# Estimating a tunnel junction's AC conductance from its DC curve

**Q: I only have the static current–voltage curve. Can I estimate how strongly the junction absorbs at a photon energy ω?**

Yes, with a ruler. For weak light that only shifts the levels of one side against the other, and for weak tunnelling, exchanging a photon acts like changing the bias $V_0$ by $\pm\omega$ (units $\hbar=e=1$). The in-phase conductance is then the slope of the chord between those two shifted voltages. Here is a calculated example, two model chains joined by a weak link $w$:

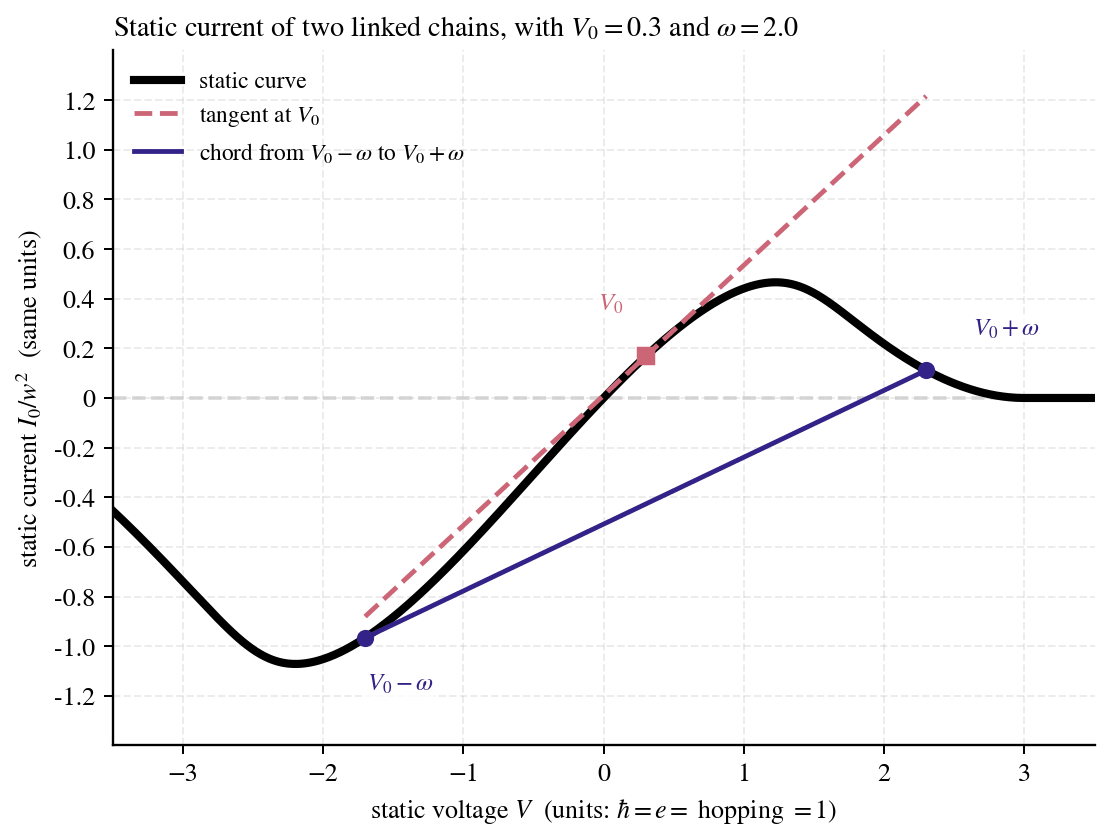

Read the heights of the two blue dots, subtract left from right, and divide by their horizontal distance, 4. You should get about $0.27\,w^2$. The dashed tangent gives the low-frequency conductance, and it is about twice as steep. So at this photon energy the junction absorbs about half the power you'd predict from the DC slope, for the same small AC voltage amplitude.

The same ruler tells you whether a junction absorbs at all. Try $V_0=1.5$ and $\omega=0.8$: keep the right-hand dot and move the left end of the chord to the black curve at $V=0.7$. Which way does the chord tilt now? That sign means the junction feeds energy into the AC field, paid for by the DC source.